# Do the bending levels of a $^2\Pi$ radical cross when $|A|=\omega_2$?

I am modelling a $^2\Pi$ state of a linear radical, with HBS$^+$ and HCCS in mind. I omit end-over-end rotation and keep one doubly degenerate bending mode, with dimensionless coordinates $q_x\pm iq_y=\rho e^{\pm i\phi}$. Its harmonic Hamiltonian $H_0$ has eigenstates $|v,l\rangle$ with energies $\omega_2v$ above the zero-point level. All energies are in cm$^{-1}$.

The electronic states have $\Lambda=\pm1$, spin $\alpha$ or $\beta$ ($m_s=\pm\tfrac12$), and $\Omega=\Lambda+m_s$. The spin-orbit term is $A\Lambda m_s$, with $A<0$. In the notation $|\Lambda,\text{spin};v,l\rangle$, the levels

$$a=|{+}\beta;0,0\rangle,\qquad b=|{+}\alpha;1,-1\rangle$$

have $\Omega=\tfrac12$ and $\tfrac32$ and share $P=\Omega+l=\tfrac12$. They lie at $|A|/2$ and $\omega_2-|A|/2$, so their detuning is $\delta=\omega_2-|A|$. Does Renner coupling make them repel as $\delta$ passes through zero, or do they cross?

## Answer

They repel, through a coupling linear in $\rho$. The following attempt, which finds a crossing, is **wrong**.

### The wrong attempt

**Line 1.** Axial symmetry gives a spin-independent matrix element between $\Lambda$ and $\Lambda'$ the factor $e^{-i(\Lambda-\Lambda')\phi}$. To be smooth in $q_x$ and $q_y$, the element must contain at least the power $\rho^{|\Lambda-\Lambda'|}$.

**Line 2.** The two $\Pi$ components differ by 2 in $\Lambda$. Hence Renner coupling begins at second order in $\rho$, and with a constant $c$ the Hamiltonian is

$$H_{\rm wrong}=H_0+A\Lambda m_s+c\rho^2\left(e^{-2i\phi}|+\rangle\langle-|+e^{2i\phi}|-\rangle\langle+|\right).$$

**Line 3.** This operator commutes with $S_z$. The levels $a$ and $b$ have opposite spin, so no order of perturbation theory in $c$ connects them.

**Line 4.** The $c$ term has no diagonal elements, so to first order in $c$ the splitting is

$$G_{\rm wrong}=|\delta|\qquad\textbf{(wrong)}.$$

Higher orders in $c$ can move the crossing but cannot open a gap.

### The symptom

Line 3 contains a conservation law that spin-orbit coupling does not respect, since its part proportional to $L_+S_-+L_-S_+$ flips the spin.

To test that law, add a $^2\Sigma^+$ state, with components $0\alpha$ and $0\beta$, at an energy $\Delta$ above the centre of the $\Pi$ state. Give all six electronic states the same oscillator, of frequency $\omega_0$, and give the $\Pi$ block the term $A_0\Lambda m_s$. With rows $+\alpha,+\beta,-\alpha,-\beta$ and columns $0\alpha,0\beta$, take the $\Pi$–$\Sigma$ block to be

$$W=\begin{pmatrix}\lambda\rho e^{-i\phi}&0\\ \eta&\lambda\rho e^{-i\phi}\\ \lambda\rho e^{i\phi}&-\eta\\ 0&\lambda\rho e^{i\phi}\end{pmatrix}.\tag{1}$$

Here $\lambda$ is the linear vibronic constant and $\eta$ the spin-orbit element, both real. The opposite signs of $\eta$ follow from time reversal, with the convention $T|\Lambda,\alpha\rangle=|{-\Lambda},\beta\rangle$ and $T|\Lambda,\beta\rangle=-|{-\Lambda},\alpha\rangle$.

For a model radical, assume $\lambda$ = 500 cm$^{-1}$, $\eta$ = 250 cm$^{-1}$, $\Delta$ = 25000 cm$^{-1}$, $\omega_2$ = 400 cm$^{-1}$ and $A$ = −400 cm$^{-1}$, so that $\delta=0$. The constants $\omega_0$ and $A_0$ then follow from Eq. (5) below.

Diagonalising the $P=\tfrac12$ block, with five radial oscillator functions per electronic state, gives two lowest levels split by 10.2 cm$^{-1}$. Their values of $\langle S_z\rangle$ are 0.036 and -0.036, whereas two separate levels of $H_{\rm wrong}$ in this block must each have $+\tfrac12$ or $-\tfrac12$. The splitting therefore comes from mixing of the two spin states, which a displaced crossing cannot produce.

### The faulty line

**Line 2 is the faulty one.** It applies a rule for spin-independent elements to the whole Hamiltonian. With spin-orbit coupling the conserved axial angular momentum is $P=\Omega+l$, so the lowest allowed term of an electronic matrix element is

$$\langle\Omega|H|\Omega'\rangle\propto\rho^{|\Omega-\Omega'|}\,e^{-i(\Omega-\Omega')\phi}.\tag{2}$$

The states $+\alpha$ and $+\beta$ have the same $\Lambda$ and differ by 1 in $\Omega$. Axial symmetry allows them a coupling of first order in $\rho$.

### The mended derivation

**Symmetry.** Number the $\Pi$ states 1 to 4 in the order used in Eq. (1), so that $\Omega=\tfrac32,\tfrac12,-\tfrac12,-\tfrac32$. Equation (2) allows linear terms in $H_{12}$, $H_{23}$ and $H_{34}$.

Time reversal requires $\langle Tm|H|Tn\rangle=\langle m|H|n\rangle^*$. Together with hermiticity this gives

$$H_{14}=H_{23}=0,\qquad H_{34}=-H_{12},\qquad H_{24}=H_{13}.$$

It removes the elements between Kramers partners and leaves $H_{12}$ free. Reflection in the $xz$ plane, combined with $T$, gives $H(-\phi)=H(\phi)^*$, so the coupling constants are real. Keeping the lowest power of $\rho$ in each element,

$$H=H_0+\begin{pmatrix}A/2&d\rho e^{-i\phi}&c\rho^2e^{-2i\phi}&0\\ d\rho e^{i\phi}&-A/2&0&c\rho^2e^{-2i\phi}\\ c\rho^2e^{2i\phi}&0&-A/2&-d\rho e^{-i\phi}\\ 0&c\rho^2e^{2i\phi}&-d\rho e^{i\phi}&A/2\end{pmatrix}.\tag{3}$$

The $d$ term is the relativistic Renner coupling. It conserves $P$ and changes $m_s$.

**Eliminating the $\Sigma$ state.** Take low bending levels and $\Delta\gg\omega_2,|A|,|\lambda|,|\eta|$. To order $1/\Delta$, perturbation theory adds $-WW^\dagger/\Delta$ to the $\Pi$ block. From Eq. (1),

$$(WW^\dagger)_{12}=\lambda\eta\,\rho e^{-i\phi},\qquad (WW^\dagger)_{13}=\lambda^2\rho^2e^{-2i\phi},$$

while the two contributions to $(WW^\dagger)_{23}$ cancel. Comparison with Eq. (3) gives

$$\boxed{d=-\frac{\lambda\eta}{\Delta}},\qquad c=-\frac{\lambda^2}{\Delta}.\tag{4}$$

Bending takes $+\alpha$ to $0\alpha$, and spin-orbit coupling takes $0\alpha$ to $+\beta$. This path contains one vibronic step, hence one power of $\rho$. The wrong attempt kept $c$ and dropped $d$, although both arise at the same order in $1/\Delta$.

The diagonal of $WW^\dagger$ is $\lambda^2\rho^2$ for all four states, plus $\eta^2$ for states 2 and 3. The first part softens the oscillator and the second changes the fine structure. To order $1/\Delta$, and apart from a common energy shift,

$$\omega_2=\omega_0-\frac{\lambda^2}{\Delta},\qquad A=A_0+\frac{\eta^2}{\Delta}.\tag{5}$$

**The resonance.** The normalised bending functions are

$$\chi_{0,0}=\frac{e^{-\rho^2/2}}{\sqrt\pi},\qquad \chi_{1,\pm1}=\rho e^{\pm i\phi}\chi_{0,0},$$

so that

$$\langle b|H|a\rangle=2d\int_0^\infty\rho^3e^{-\rho^2}\,d\rho=d.$$

At $\delta=0$ the nearest other levels with $P=\tfrac12$, namely $|{-}\alpha;1,1\rangle$ and $|{-}\beta;2,2\rangle$, lie higher by $\omega_2$. For $|c|,|d|,|\delta|\ll\omega_2$ they enter at second order in the couplings. To first order we have a two-level problem with diagonal difference $\delta$ and off-diagonal element $d$, whose solution is

$$G=\sqrt{\delta^2+4d^2},\qquad w=\frac12\left(1-\frac{|\delta|}{G}\right).\tag{6}$$

Here $G$ is the splitting and $w$ the weight of the minority component in either eigenstate. This level repulsion at $|A|\approx\omega_2$ is the **Sears resonance**. For $A>0$ the same equations hold for the pair $|{+}\alpha;0,0\rangle$ and $|{+}\beta;1,1\rangle$, which has $P=\tfrac32$.

### The size of the error

For the model radical, Eq. (4) gives $d$ = -5.0 cm$^{-1}$ and $c$ = -10.0 cm$^{-1}$. In the table $A$ takes five assumed values at fixed $\omega_2$, and energies are in cm$^{-1}$.

| $A$ | $G_{\rm wrong}$ | $G$, Eq. (6) | Splitting, six-state model | $w$ (%) |
|---|---|---|---|---|
| −360 | 40.0 | 41.2 | 40.4 | 1.5 |
| −380 | 20.0 | 22.4 | 21.7 | 5.3 |
| −400 | 0 | 10.0 | 10.2 | 50.0 |
| −420 | 20.0 | 22.4 | 23.0 | 5.3 |
| −440 | 40.0 | 41.2 | 41.8 | 1.5 |

Equation (6) agrees with the six-state diagonalisation to within 5 percent in every row. These numbers belong to the model; for HBS$^+$ or HCCS, Eq. (6) requires that molecule's own $A$, $\omega_2$ and $d$.

The detuning $\delta$ is varied below through $A$, at fixed $\omega_2$ = 400 cm$^{-1}$ and $d$ = -5.0 cm$^{-1}$, and the two lowest $P=\tfrac12$ levels of the model radical are plotted relative to their mean. In the wrong attempt $a$ and $b$ follow the straight lines $\mp\delta/2$ and cross, whereas the levels $\pm G/2$ of Eq. (6) come no closer than $2|d|$ = 10.0 cm$^{-1}$. The points, from the six-state splittings in the table, follow the avoided crossing.

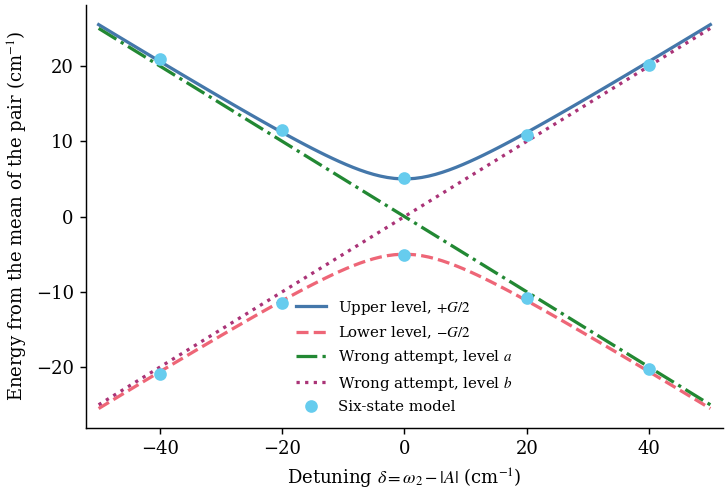

The wrong attempt underestimates the splitting by

$$G-G_{\rm wrong}=\frac{4d^2}{G+|\delta|},$$

which falls as $2d^2/|\delta|$ for $|\delta|\gg|d|$. At $\delta$ = 20.0 cm$^{-1}$ the model's error is 2.4 cm$^{-1}$. The error is largest at resonance, where it equals the whole splitting, $2|d|$ = 10.0 cm$^{-1}$, and where the two states that the attempt takes to have pure spin are equal mixtures of $a$ and $b$.